## Appendix A. Persistent spin helix and the spin-helix Larmor theorem

### A.1 Premises and conventions

Consider $N$ electrons of band mass $m$ in a [001] quantum well, with $x,y,z$ along [100], [010], [001]. Spins are measured in units of $\hbar$, and $\boldsymbol\sigma$ is the vector of Pauli matrices. We use the right-handed triad

$$\mathbf e_1=\frac{\hat{\mathbf x}+\hat{\mathbf y}}{\sqrt2},\qquad \mathbf e_2=\hat{\mathbf z},\qquad \mathbf e_3=\frac{\hat{\mathbf x}-\hat{\mathbf y}}{\sqrt2},$$

with in-plane coordinates $X=\mathbf e_1\cdot\mathbf r$ and $Y=\mathbf e_3\cdot\mathbf r$, spin components $\sigma_i=\mathbf e_i\cdot\boldsymbol\sigma$, and $\sigma^\pm=(\sigma_1\pm i\sigma_2)/2$. The labels $\uparrow,\downarrow$ mean $\sigma_3=+1,-1$. The premises are the following.

1. The motion is two-dimensional, in one parabolic band, in a periodic rectangle of area $A$ with sides along $X$ and $Y$. The density is $n=N/A$.

2. The spin-orbit coupling is linear in momentum, with uniform Rashba and Dresselhaus constants $\alpha$ and $\beta$:
$$h_{\rm so}=\frac{\alpha}{\hbar}(\sigma_xp_y-\sigma_yp_x)+\frac{\beta}{\hbar}(\sigma_xp_x-\sigma_yp_y).$$
The constants are equal, $\alpha=\beta>0$.

3. The Coulomb energy $V(\mathbf r_1,\dots,\mathbf r_N)$, including a neutralizing background, is independent of spin and invariant under translations and under inversion of all positions.

4. A field $\mathbf B=-B\mathbf e_3$ lies in the plane, where its vector potential is chosen to vanish. Magnetic ions act on the electrons as a static, uniform exchange field along the same axis. Together they give each electron the energy $-\Delta\sigma_3/2$, with
$$\Delta=g\mu_BB+cE_{\rm ex}\bar M\ge0. \tag{A1}$$
Here $g$ is the band $g$ factor, $c$ the fraction of cation sites carrying a local spin, $E_{\rm ex}$ the exchange energy and $\bar M$ the mean projection of a local spin on $\mathbf e_3$.

5. Equilibrium averages are canonical, at temperature $T$.

### A.2 The spin-dependent boost

Substituting $\sigma_{x,y}=(\sigma_1\pm\sigma_3)/\sqrt2$ and $p_{x,y}=(p_X\pm p_Y)/\sqrt2$ gives

$$h_{\rm so}=\frac{\alpha+\beta}{\hbar}\,\sigma_3p_X+\frac{\beta-\alpha}{\hbar}\,\sigma_1p_Y .$$

For $\alpha=\beta$ the second term vanishes, and the Hamiltonian is

$$H=\sum_j\left[\frac{\mathbf p_j^2}{2m}+\frac{2\alpha}{\hbar}\sigma_{3j}p_{Xj}-\frac{\Delta}{2}\sigma_{3j}\right]+V . \tag{A2}$$

It conserves the spin along $\mathbf e_3$, the axis of the field. Since $\sigma_3^2=1$, the square can be completed:

$$\frac{\mathbf p^2}{2m}+\frac{2\alpha}{\hbar}\sigma_3p_X=\frac{(\mathbf p+\hbar\mathbf Q\,\sigma_3/2)^2}{2m}-E_{\rm so},$$

$$\mathbf Q=Q\,\mathbf e_1,\qquad Q=\frac{4m\alpha}{\hbar^2},\qquad E_{\rm so}=\frac{\hbar^2Q^2}{8m}=\frac{2m\alpha^2}{\hbar^2}. \tag{A3}$$

The two spin species thus have opposite momentum offsets. To remove them, define

$$U=\exp\Big(-\frac i2\sum_j\mathbf Q\cdot\mathbf r_j\,\sigma_{3j}\Big). \tag{A4}$$

This unitary operator is symmetric in the particle labels, so it preserves antisymmetry. We take the side $L$ along $X$ such that $QL$ is a multiple of $4\pi$, so that it also preserves the periodic boundary conditions.

From $\mathbf p=-i\hbar\nabla$ and $[\sigma_3,\sigma^\pm]=\pm2\sigma^\pm$ it follows that

$$U^\dagger\mathbf p_jU=\mathbf p_j-\frac{\hbar\mathbf Q}{2}\sigma_{3j},\qquad U^\dagger\sigma_j^\pm U=e^{\pm i\mathbf Q\cdot\mathbf r_j}\sigma_j^\pm , \tag{A5}$$

while $\mathbf r_j$ and $\sigma_{3j}$ are unchanged. The Coulomb and Zeeman terms are built from these unchanged operators. Therefore

$$U^\dagger HU=\tilde H-NE_{\rm so},\qquad \tilde H=\sum_j\left[\frac{\mathbf p_j^2}{2m}-\frac{\Delta}{2}\sigma_{3j}\right]+V . \tag{A6}$$

The operator $\tilde H$ describes the interacting gas without spin-orbit coupling, at the same density and the same $\Delta$. Each of its eigenstates $|\tilde a\rangle$, of energy $\tilde E_a$, gives an eigenstate $|a\rangle=U|\tilde a\rangle$ of $H$ with $E_a=\tilde E_a-NE_{\rm so}$. No expansion in $\alpha$ or in $V$ has been made.

### A.3 The SU(2) algebra

Define the spin-flip operators

$$S^\pm_{\mathbf q}=\sum_j\sigma_j^\pm e^{i\mathbf q\cdot\mathbf r_j},\qquad (S^-_{\mathbf q})^\dagger=S^+_{-\mathbf q}.$$

With this sign convention each adds momentum $\hbar\mathbf q$ to the gas. By (A5),

$$U^\dagger S^\pm_{\mathbf q}U=S^\pm_{\mathbf q\pm\mathbf Q}. \tag{A7}$$

The operators

$$J^+=S^+_{-\mathbf Q},\qquad J^-=S^-_{\mathbf Q},\qquad J_3=\frac12\sum_j\sigma_{3j}$$

are therefore mapped onto the components $S^+_{\mathbf 0}$, $S^-_{\mathbf 0}$ and $J_3$ of the total spin. A unitary map preserves commutators, so

$$[J_3,J^\pm]=\pm J^\pm,\qquad [J^+,J^-]=2J_3 . \tag{A8}$$

The total spin commutes with the kinetic energy and with $V$ in $\tilde H$, and the remaining term of $\tilde H$ is $-\Delta J_3$. Transforming back gives

$$[H,J_3]=0,\qquad [H,J^\pm]=\mp\Delta\,J^\pm . \tag{A9}$$

At $\Delta=0$ the interacting Hamiltonian has an SU(2) symmetry, generated by $J_3$ and by $J_1,J_2$, where $J^\pm=J_1\pm iJ_2$. The transverse generators carry the wavevector $Q$.

For $\Delta>0$ each multiplet splits into a ladder of spacing $\Delta$, with the largest $J_3$ lowest. Within a multiplet, a state of positive $J_3$ then has a larger Boltzmann weight than its partner of opposite $J_3$. The spin polarization

$$n_s=n_\uparrow-n_\downarrow=2\langle J_3\rangle/A$$

is consequently positive at $T>0$.

### A.4 Transverse response

The retarded transverse response functions are defined by

$$\chi^\pm(\mathbf q,\omega)=-\frac{i}{\hbar A}\int_0^\infty dt\,e^{i(\omega+i0)t}\big\langle[(S^\pm_{\mathbf q})^\dagger(t),S^\pm_{\mathbf q}]\big\rangle .$$

Inserting eigenstates with canonical probabilities $P_a$ and integrating over time gives

$$\chi^\pm(\mathbf q,\omega)=\frac1A\sum_{a,b}\frac{(P_a-P_b)\,|\langle b|S^\pm_{\mathbf q}|a\rangle|^2}{\hbar\omega-(E_b-E_a)+i0}. \tag{A10}$$

The constant $NE_{\rm so}$ cancels from the energy differences and from the probabilities. By (A7), the matrix elements are $\langle b|S^\pm_{\mathbf q}|a\rangle=\langle\tilde b|S^\pm_{\mathbf q\pm\mathbf Q}|\tilde a\rangle$. Hence, term by term,

$$\boxed{\chi^\pm(\mathbf q,\omega)=\tilde\chi^\pm(\mathbf q\pm\mathbf Q,\omega)} \tag{A11}$$

where $\tilde\chi^\pm$ is the response of the interacting gas $\tilde H$. Every pole and continuum of $\tilde\chi^-$ reappears in $\chi^-$, displaced by $+\mathbf Q$ with unchanged energy and weight. Those of $\tilde\chi^+$ are displaced by $-\mathbf Q$. The particle density and the density of $\sigma_3$ commute with $U$, so their response functions are not displaced.

### A.5 The spin-helix Larmor theorem

Let $|a\rangle$ be an eigenstate of $H$. By (A9),

$$H\,J^-|a\rangle=(E_a+\Delta)\,J^-|a\rangle .$$

Thus $J^-|a\rangle$ either vanishes or is an eigenstate with additional energy $\Delta$ and additional momentum $\hbar\mathbf Q$. At $\mathbf q=\mathbf Q$, every nonzero term of $\chi^-$ in (A10) has the same denominator. The sum of the numerators follows from $[\sigma^+,\sigma^-]=\sigma_3$, and for any $\mathbf q$ it is

$$\sum_{a,b}(P_a-P_b)|\langle b|S^-_{\mathbf q}|a\rangle|^2=\big\langle[S^+_{-\mathbf q},S^-_{\mathbf q}]\big\rangle=An_s . \tag{A12}$$

Therefore

$$\boxed{\chi^-(\mathbf Q,\omega)=\frac{n_s}{\hbar\omega-\Delta+i0}} \tag{A13}$$

This is the spin-helix Larmor theorem. Under premises 1–5, the whole weight of $\chi^-$ at $\mathbf q=\mathbf Q$ lies in one undamped mode of frequency $\omega_L=\Delta/\hbar$. The Coulomb interaction enters through the residue $n_s$, while the frequency is independent of $V$ and of $\alpha$.

To see that no other wavevector has this property, let $\bar E(\mathbf q)$ be the mean of $E_b-E_a$ taken with the signed weights in (A12). Inserting eigenstates shows that its numerator is the double commutator $\langle[S^+_{-\mathbf q},[H,S^-_{\mathbf q}]]\rangle$. We evaluate it after the boost, with $\mathbf q'=\mathbf q-\mathbf Q$. Since $V$ commutes with $S^-_{\mathbf q'}$,

$$[\tilde H,S^-_{\mathbf q'}]=\sum_j\sigma_j^-e^{i\mathbf q'\cdot\mathbf r_j}\left(\Delta+\frac{\hbar\,\mathbf q'\cdot\mathbf p_j}{m}+\frac{\hbar^2q'^2}{2m}\right).$$

Using $\sigma^\pm\sigma^\mp=(1\pm\sigma_3)/2$ and $e^{i\mathbf q'\cdot\mathbf r}\,\mathbf p\,e^{-i\mathbf q'\cdot\mathbf r}=\mathbf p-\hbar\mathbf q'$, we obtain

$$[S^+_{-\mathbf q'},[\tilde H,S^-_{\mathbf q'}]]=\sum_j\left[\sigma_{3j}\left(\Delta+\frac{\hbar\,\mathbf q'\cdot\mathbf p_j}{m}\right)+\frac{\hbar^2q'^2}{2m}\right].$$

The term linear in momentum averages to zero, because inversion of the positions reverses it and leaves $\tilde H$ invariant. For $\Delta>0$, division by $An_s$ gives

$$\bar E(\mathbf q)=\Delta+\frac{\hbar^2|\mathbf q-\mathbf Q|^2}{2m\zeta},\qquad \zeta=\frac{n_s}{n}\le1 . \tag{A14}$$

For $\mathbf q\ne\mathbf Q$ the mean exceeds $\Delta$, so the weight cannot all lie at $\Delta$. In particular, at $\mathbf q=0$ the excess is $2\alpha Q/\zeta$.

### A.6 The helix in real space

Let $\mathbf s(\mathbf r)=\frac12\sum_j\boldsymbol\sigma_j\delta(\mathbf r-\mathbf r_j)$ be the spin density and $s^+=s_1+is_2$. Then $J^+=\int d^2r\,e^{-iQX}s^+(\mathbf r)$, and (A9) with the Heisenberg equation gives

$$J^+(t)=J^+(0)\,e^{-i\omega_Lt}.$$

In any initial state, the helical Fourier component of the spin density therefore keeps its modulus. At $\Delta=0$ it is constant: this is the persistent spin helix.

For an explicit profile, apply $e^{-i\theta J_2}$ to the equilibrium state. After the boost, this operation rotates all spins through $\theta$ about $\mathbf e_2$. The equilibrium spin density of $\tilde H$ is uniform by translation invariance, and equals $(n_s/2)\,\mathbf e_3$ by rotation symmetry about $\mathbf e_3$. The rotated state of $\tilde H$ thus has $\langle s^+\rangle=(n_s/2)\sin\theta\,e^{-i\omega_Lt}$. Returning to the original frame multiplies this by $e^{iQX}$, according to (A5), so that

$$\langle\mathbf s(\mathbf r,t)\rangle=\frac{n_s}{2}\Big\{\sin\theta\,\big[\mathbf e_1\cos(QX-\omega_Lt)+\mathbf e_2\sin(QX-\omega_Lt)\big]+\mathbf e_3\cos\theta\Big\}. \tag{A15}$$

For any cone angle $\theta$, the Larmor mode is a helix of pitch $2\pi/Q$ that travels along [110] with phase velocity $\omega_L/Q$.

### A.7 Numerical illustration

Take a model well of the CdMnTe kind, with the field along the conserved axis as in premise 4. All of the following parameters are assumed, and the results are those of the model:

- band mass $m$ = 0.1 $m_e$ and band factor $g$ = −1.5;
- spin-orbit constants $\alpha=\beta$ = 0.5 meV nm;
- electron density $n$ = 3 × 10¹¹ cm$^{-2}$;
- independent local spins $5/2$ with $g_{\rm loc}$ = 2, polarized by the applied field alone;
- site fraction $c$ = 0.01 and exchange energy $E_{\rm ex}$ = 200 meV.

The conditions are $B$ = 2 T and $T$ = 2 K. A local spin with projection $M$ has energy $-g_{\rm loc}\mu_BBM$. With $u=g_{\rm loc}\mu_BB/k_BT$, its thermal average is

$$\bar M=\frac{\sum_{M=-5/2}^{5/2}Me^{uM}}{\sum_{M=-5/2}^{5/2}e^{uM}}=3\coth3u-\frac12\coth\frac u2 .$$

Equations (A1), (A3) and (A15) then give:

| Quantity | Value |
|---|---|
| Mean local spin $\bar M$ | 2.15 |
| Larmor energy $\Delta$ | 4.12 meV |
| Angular frequency $\omega_L$ | 6.27 × 10¹² s$^{-1}$ |
| Helix wavevector $Q$ | 2.62 × 10⁴ cm$^{-1}$ |
| Pitch $2\pi/Q$ | 2390 nm |
| Phase velocity $\omega_L/Q$ | 2.39 × 10⁶ m/s |
| Energy shift per electron $E_{\rm so}$ | 6.56 × 10⁻⁴ meV |

By (A14), the mean energy $\bar E$ of $\chi^-$ at $\mathbf q=0$ exceeds $\Delta$ by at least $2\alpha Q$ = 0.00262 meV, whatever the strength of the interaction.

The full range of the $\mathbf q=0$ spectrum of $\chi^-$ can be found for the ground state with $V=0$, at the same $\Delta$ and in the limit of large area. The bands are

$$\varepsilon_{\uparrow,\downarrow}(\mathbf k)=\frac{\hbar^2|\mathbf k\pm\mathbf Q/2|^2}{2m}-E_{\rm so}\mp\frac\Delta2 .$$

The occupied states fill discs centred at $\mp\mathbf Q/2$. A common Fermi level and the total density $n$ fix their radii through $k_{\uparrow,\downarrow}^2=2\pi n\pm m\Delta/\hbar^2$. Here $k_\uparrow-k_\downarrow$ = 3.98 × 10⁵ cm$^{-1}$ exceeds $Q$, so the $\downarrow$ disc lies inside the $\uparrow$ disc and every state on the rim of the latter can flip at fixed $\mathbf k$.

Such a flip costs $\varepsilon_\downarrow(\mathbf k)-\varepsilon_\uparrow(\mathbf k)=\Delta-4\alpha k_X$, and $k_X$ ranges between $-Q/2-k_\uparrow$ and $-Q/2+k_\uparrow$. The spectrum at $\mathbf q=0$ is thus a continuum with edges $\Delta+2\alpha Q\pm4\alpha k_\uparrow$, extending from 3.82 to 4.44 meV. At $\mathbf q=\mathbf Q$, by contrast, $\varepsilon_\downarrow(\mathbf k+\mathbf Q)-\varepsilon_\uparrow(\mathbf k)=\Delta$ for every $\mathbf k$. The continuum collapses to a single line at 4.12 meV, and by (A13) that line keeps its position and zero width when the Coulomb interaction is included.

The two edges of the continuum meet at $q=Q$ and open almost linearly on either side, so that the spectrum at $q=0$ already has a width of 0.62 meV. The figure shows these edges of $\chi^-$ for $\mathbf q=q\,\mathbf e_1$ in the ground state with $V=0$, at fixed $\Delta$ = 4.12 meV, $\alpha=\beta$ = 0.5 meV nm and $n$ = 3 × 10¹¹ cm$^{-2}$. The mean energy (A14), drawn between them, has its minimum $\Delta$ at $q=Q$ and rises only quadratically, staying close to $\Delta$ over the whole range.

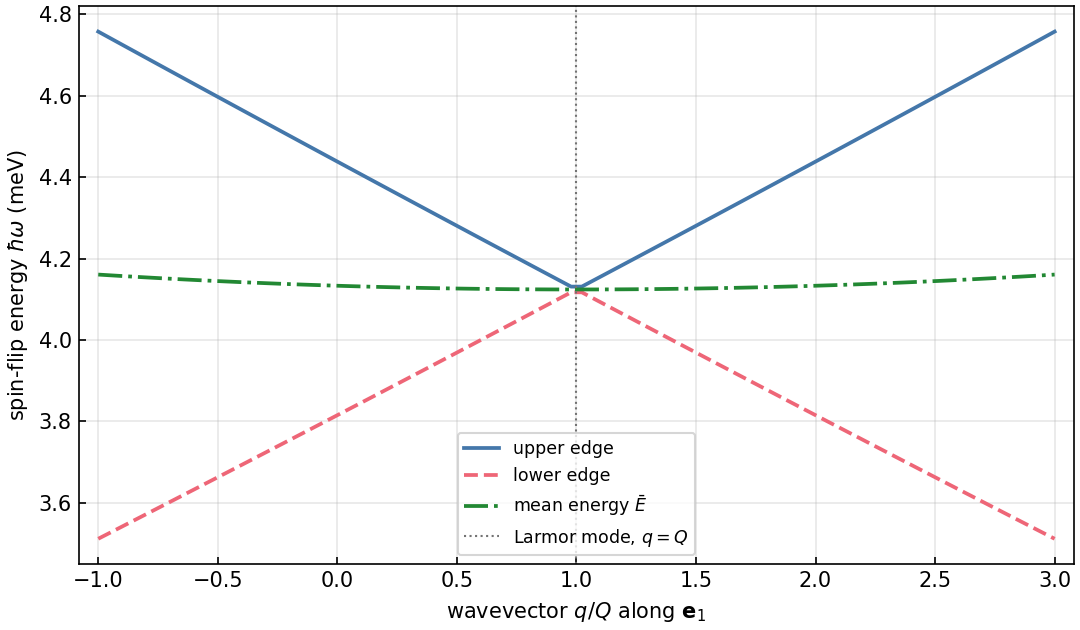

